# Cube-root law for the secondary arm spacing of tin dendrites

When a tin-rich solder joint freezes between its liquidus and its eutectic temperature, thin dendrite arms can dissolve while thicker neighbours grow. Curvature drives this exchange and solute diffusion in the liquid sets its rate. The spacing that survives obeys

$$\lambda_2^3 = B\,M\,t_f,\qquad M=\frac{\Gamma D\,\ln(C_E/C_0)}{|m|(1-k)(C_E-C_0)} .$$

Two derivations follow. The first combines the Gibbs–Thomson relation, Fick's law and a solute balance. The second equates the release of interface energy to the dissipation by diffusion.

## Conventions and model

| Symbol | Meaning |
|---|---|
| $C_0$, $C_E$ | solute content of the alloy and of the eutectic liquid, with $C_0<C_E$ |
| $C_l(t)$ | liquid composition in equilibrium with a flat solid surface |
| $k$ | partition coefficient, solid content divided by liquid content, $0<k<1$ |
| $m$ | liquidus slope $dT/dC$, which is negative |
| $\Gamma$ | Gibbs–Thomson coefficient, positive, in K m |
| $D$ | solute diffusivity in the liquid |
| $t_f$ | local freezing time, in which $C_l$ rises from $C_0$ to $C_E$ |

**Geometry.** A thin arm is a long cylinder of radius $r(t)$, surrounded by thicker arms at the spacing $\lambda$. The liquid between them is represented by the annulus $r<\rho<\lambda$, where $\rho$ is the distance from the axis of the thin arm. The surfaces of the thick arms are treated as flat in the capillary terms, and they sit at $\rho=\lambda$ for the diffusion problem. All amounts are per unit length of arm.

**Starting shape.** At $t=0$ the thin arm has radius $r_0=a\lambda$, with a fixed ratio $0<a<1$. Arrays of different spacing are therefore enlarged copies of one another.

**Cooling.** The temperature is uniform across the annulus and falls at a constant rate. The liquidus is straight, so

$$C_l(t)=C_0+(C_E-C_0)\frac{t}{t_f}.$$

Cooling enters the model through this function. The extra solid that cooling deposits on the arms is left out of the balance for $r$.

**Selection of the spacing.** The surviving spacing $\lambda_2$ is defined as the value of $\lambda$ for which the thin arm vanishes exactly at $t=t_f$. Both derivations must therefore find the time that an arm needs to dissolve.

## Derivation 1: local equilibrium and diffusion

### Step 1: composition at a curved surface

A cylinder of radius $r$ has curvature $1/r$. With $T_m$ the melting point of the pure solvent, the equilibrium temperature of its surface is

$$T=T_m-|m|\,C-\frac{\Gamma}{r}.$$

A flat surface at the same temperature satisfies $T=T_m-|m|\,C_l$. Subtracting the two relations gives the liquid composition at the thin arm,

$$C(r)=C_l-\Delta C,\qquad \Delta C=\frac{\Gamma}{|m|\,r}.$$

The liquid beside the thin arm is poorer in solute than the liquid beside its neighbours. Solute therefore diffuses toward the thin arm.

### Step 2: the diffusion current

In the quasi-steady state the composition obeys Laplace's equation in the annulus. With $C=C_l-\Delta C$ at $\rho=r$ and $C=C_l$ at $\rho=\lambda$, the solution is

$$C(\rho)=C_l-\Delta C\,\frac{\ln(\lambda/\rho)}{\ln(\lambda/r)}.$$

The inward solute current through a cylinder of radius $\rho$ is

$$2\pi\rho D\,\frac{dC}{d\rho}=\frac{2\pi D\,\Delta C}{\ln(\lambda/r)}.$$

It does not depend on $\rho$, as conservation of solute requires.

### Step 3: the solute balance

Dissolving solid has composition $kC_l$, and the liquid that replaces it has composition $C_l$ to leading order in $\Delta C/C_l$. Each unit volume of dissolved solid thus needs an extra amount $(1-k)C_l$ of solute, which the current supplies. The volume dissolved per unit time is $-2\pi r\,\dot r$, so

$$-2\pi r\,\dot r\,(1-k)C_l=\frac{2\pi D}{\ln(\lambda/r)}\,\frac{\Gamma}{|m|\,r}.$$

Solving for the rate gives

$$-\dot r=\frac{\Gamma D}{|m|(1-k)\,C_l(t)}\;\frac{1}{r^2\ln(\lambda/r)} .$$

### Step 4: integration to the end of the arm

The variables separate. The left side below runs over the radius, from $r_0$ down to zero, and the right side over the freezing time:

$$\int_0^{a\lambda} r^2\ln\frac{\lambda}{r}\,dr=\frac{\Gamma D}{|m|(1-k)}\int_0^{t_f}\frac{dt}{C_l(t)} .$$

For the radius, integration by parts gives the antiderivative $\tfrac13 r^3\ln(\lambda/r)+\tfrac19 r^3$, which vanishes as $r\to0$. Hence

$$\int_0^{a\lambda} r^2\ln\frac{\lambda}{r}\,dr=\frac{\lambda^3a^3}{9}\left[1+3\ln\frac1a\right].$$

For the time, the linear rise of $C_l$ gives

$$\int_0^{t_f}\frac{dt}{C_l(t)}=t_f\,\frac{\ln(C_E/C_0)}{C_E-C_0}.$$

Setting $\lambda=\lambda_2$ and collecting factors yields

$$\lambda_2^3=B\,M\,t_f,\qquad B=\frac{9}{a^3\left[1+3\ln(1/a)\right]} .$$

The constant $B$ contains the shape ratio $a$ and no material property. The material and the alloy composition enter through $M$.

## Derivation 2: interface energy and dissipation

This route doesn't prescribe the composition at the curved surface. It uses the interface energy $\sigma$ per unit area, the gas constant $R$, the molar volume $V_m$, taken equal for both components and both phases, and the molar heat of fusion $\Delta H$ of the solvent. Compositions are mole fractions: $X$ in the liquid beside a flat surface, with the values $X_0$ and $X_E$ at the start and end. The solution is dilute and ideal.

### Step 1: energy released

Consider a short time at fixed temperature. Solid leaves the thin arm and an equal volume is deposited on flat surfaces. At two-phase equilibrium this transfer leaves the bulk free energy unchanged to leading order. A flat surface that advances keeps its area, while the thin arm loses area. The free energy per unit length therefore changes as

$$\frac{dG}{dt}=2\pi\sigma\,\dot r .$$

Since $\dot r<0$ for a dissolving arm, the power released is $2\pi\sigma(-\dot r)$.

### Step 2: energy dissipated

Let $N$ be the inward molar solute current per unit length. The composition jump at the moving surface fixes it:

$$N=\frac{2\pi r(-\dot r)(1-k)X}{V_m}.$$

Conservation of solute then gives the flux density $J=N/(2\pi\rho)$ throughout the annulus.

Solute and solvent exchange places, so the driving force is the gradient of the difference of their chemical potentials. In a dilute ideal solution the magnitude of this gradient is $RT\,|\nabla X|/X$. Fick's law reads $J=D|\nabla X|/V_m$. The dissipation per unit volume is the product of flux and force,

$$\phi=\frac{RT\,V_m}{D\,X}\,J^2 .$$

Integration over the annulus gives

$$\Phi=\int_r^{\lambda}\phi\,2\pi\rho\,d\rho=\frac{RT\,V_m N^2}{2\pi D X}\ln\frac{\lambda}{r}
=\frac{2\pi RT(1-k)^2X}{D\,V_m}\,r^2\dot r^2\ln\frac{\lambda}{r}.$$

### Step 3: the power balance

With diffusion in the liquid as the sole dissipative process, $2\pi\sigma(-\dot r)=\Phi$. One factor $-\dot r$ cancels for a moving surface. To leading order in the dilute limit, $T$ is replaced by $T_m$, and

$$-\dot r=\frac{Q}{X\,r^2\ln(\lambda/r)},\qquad Q=\frac{\sigma D V_m}{RT_m(1-k)^2}.$$

### Step 4: integration with composition as the clock

Write $u=r/\lambda$. Constant cooling and a straight liquidus give $dt=t_f\,dX/(X_E-X_0)$. The balance becomes

$$\lambda^3\int_0^a u^2\ln\frac1u\,du=\frac{Q\,t_f}{X_E-X_0}\int_{X_0}^{X_E}\frac{dX}{X}.$$

The substitution $u=e^{-s}$ turns the left integral into

$$\int_{\ln(1/a)}^{\infty}s\,e^{-3s}\,ds=\frac{a^3}{9}\left[1+3\ln\frac1a\right]=\frac1B .$$

The dissolution condition is therefore

$$\lambda_2^3=B\,Q\,t_f\,\frac{\ln(X_E/X_0)}{X_E-X_0}.$$

### Step 5: from energies to the liquidus slope

It remains to express $Q$ through $\Gamma$ and $m$. Equality of the solvent's chemical potential in the two phases, with constant $\Delta H$, reads

$$\Delta H\left(1-\frac{T}{T_m}\right)=RT\ln\frac{1-kX}{1-X}.$$

Its first-order expansion in $X$ gives the magnitude of the liquidus slope per unit mole fraction. The Gibbs–Thomson coefficient is defined by the interface energy and the entropy of fusion:

$$|m_X|=\frac{RT_m^2(1-k)}{\Delta H},\qquad \Gamma=\frac{\sigma V_mT_m}{\Delta H}.$$

Their ratio is $\Gamma/|m_X|=\sigma V_m/[RT_m(1-k)]$, so

$$Q=\frac{\Gamma D}{|m_X|(1-k)} .$$

In the dilute limit, mole fraction and mass content are proportional. The ratio $X_E/X_0$ then equals $C_E/C_0$, and the product $|m_X|(X_E-X_0)$ equals $|m|(C_E-C_0)$. Substitution gives $\lambda_2^3=BMt_f$ with the same $B$ as before.

## What each route assumes

Both routes share the annular geometry, the flat receiving surfaces, the fixed starting ratio $a$, quasi-steady diffusion, the linear rise of $C_l$ and the selection rule for $\lambda_2$. Both also take $D$, $k$ and $\Gamma$ as constant, and both give the dissolving solid the composition $kC_l$. Their remaining premises differ.

| Premise | Derivation 1 | Derivation 2 |
|---|---|---|
| Curved surface | Gibbs–Thomson relation at the surface | interface energy $\sigma$, independent of orientation |
| Transport | Fick's law with composition boundary values | power balance with a flux fixed by conservation |
| Solution | straight liquidus with given slope | dilute ideal solution, which yields the slope |
| Interface kinetics | local equilibrium | no dissipation at the interface |
| Volumes | no flow caused by a density change | equal molar volumes, hence no such flow |
| Solid | no diffusion current | no dissipation |

The geometry affects $B$ alone. Suppose that another arrangement replaces $\ln(\lambda/r)$ by a positive function $g(r/\lambda)$ for which the integral below converges. Step 4 of either derivation then gives

$$\frac1B=\int_0^a u^2g(u)\,du ,$$

while $M$ and the exponent stay the same.

## Application to a Sn-1.0Ag joint

The joint contains 1.0 wt% Ag and has a local freezing time of 30 s. The other inputs are assumed parameters of a model alloy:

| Assumed parameter | Value |
|---|---|
| $C_E$ | 3.5 wt% |
| $\lvert m\rvert$ | 3 K per wt% |
| $k$ | 0.02 |
| $\Gamma$ | 10⁻⁷ K m |
| $D$ | 2 × 10⁻⁹ m²/s |
| $a$ | 0.25 |

The calculation has three steps.

1. The coarsening parameter is $M=$ 3.41 × 10⁻¹⁷ m³/s.
2. The geometric constant is $B=$ 112.
3. The spacing is $\lambda_2=(BMt_f)^{1/3}=$ 48.5 µm.

These are results of the model, since they rest on the assumed parameters. The starting ratio $a$ carries over into the spacing as follows, with the other inputs unchanged:

| Assumed $a$ | $B$ | $\lambda_2$ in µm |
|---|---|---|
| 0.2 | 193 | 58.2 |
| 0.25 | 112 | 48.5 |
| 0.3 | 72.3 | 42.0 |

A thicker starting arm takes longer to dissolve at a given spacing. The spacing at which it vanishes at $t_f$ is therefore smaller.

### How the arm shrinks

Stopping the radius integral at $r_0/2$ shows when the thin arm has lost half of its starting radius. The fraction of the integral still to be covered at that moment is

$$f=\frac{1}{8}\,\frac{1+3\ln(2/a)}{1+3\ln(1/a)} .$$

The time integral has then reached the fraction $1-f$ of its final value, which gives

$$C_l=C_0\left(\frac{C_E}{C_0}\right)^{1-f},\qquad t=t_f\,\frac{C_l-C_0}{C_E-C_0}.$$

For the model joint $f=$ 0.175, and half the radius is gone after 21.7 s. The second half disappears in the remaining 8.28 s, which is less than half of the freezing time.

The plot below shows the time at which the thin arm has lost a given part of its starting radius, for the model joint with $a=$ 0.25, $t_f=$ 30 s and $\lambda=\lambda_2$. The curve levels off as it approaches $t_f$, so the last part of the radius vanishes almost at once.

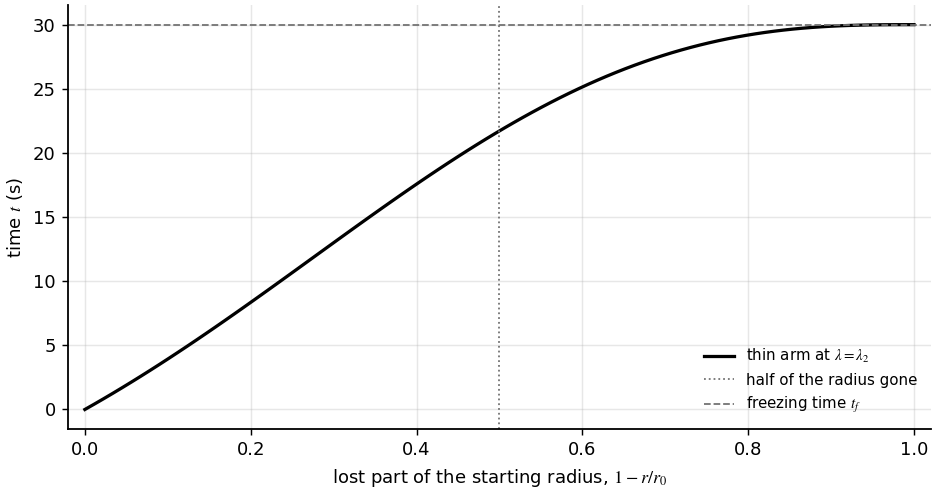

### Checking two premises

The balance in Derivation 1 treats $\Delta C/C_l$ as small. At the start $\Delta C$ is 0.00275 wt%, less than a hundredth of $C_0$. It reaches a tenth of $C_0$ when the radius has fallen to 0.333 µm. By the law itself, radii below that value contribute a fraction 6.4 × 10⁻⁵ of the radius integral.

Quasi-steady diffusion requires the composition field to adjust faster than the arm dissolves. The diffusion time across the annulus, estimated as $\lambda_2^2/D$, is 1.18 s. This is less than a tenth of $t_f$.

### Using the cooling rate

The constant cooling rate is $q=|m|(C_E-C_0)/t_f$, here 0.250 K/s. Eliminating $t_f$ gives

$$\lambda_2^3=\frac{B\,\Gamma D\,\ln(C_E/C_0)}{(1-k)\,q}.$$

At a fixed cooling rate the liquidus slope drops out. A steeper liquidus slows the exchange between arms, but it lengthens the freezing interval by the same factor.

To halve the spacing at fixed composition, the freezing time must fall by a factor of 8, to 3.75 s. The cooling rate must rise by the same factor, to 2 K/s.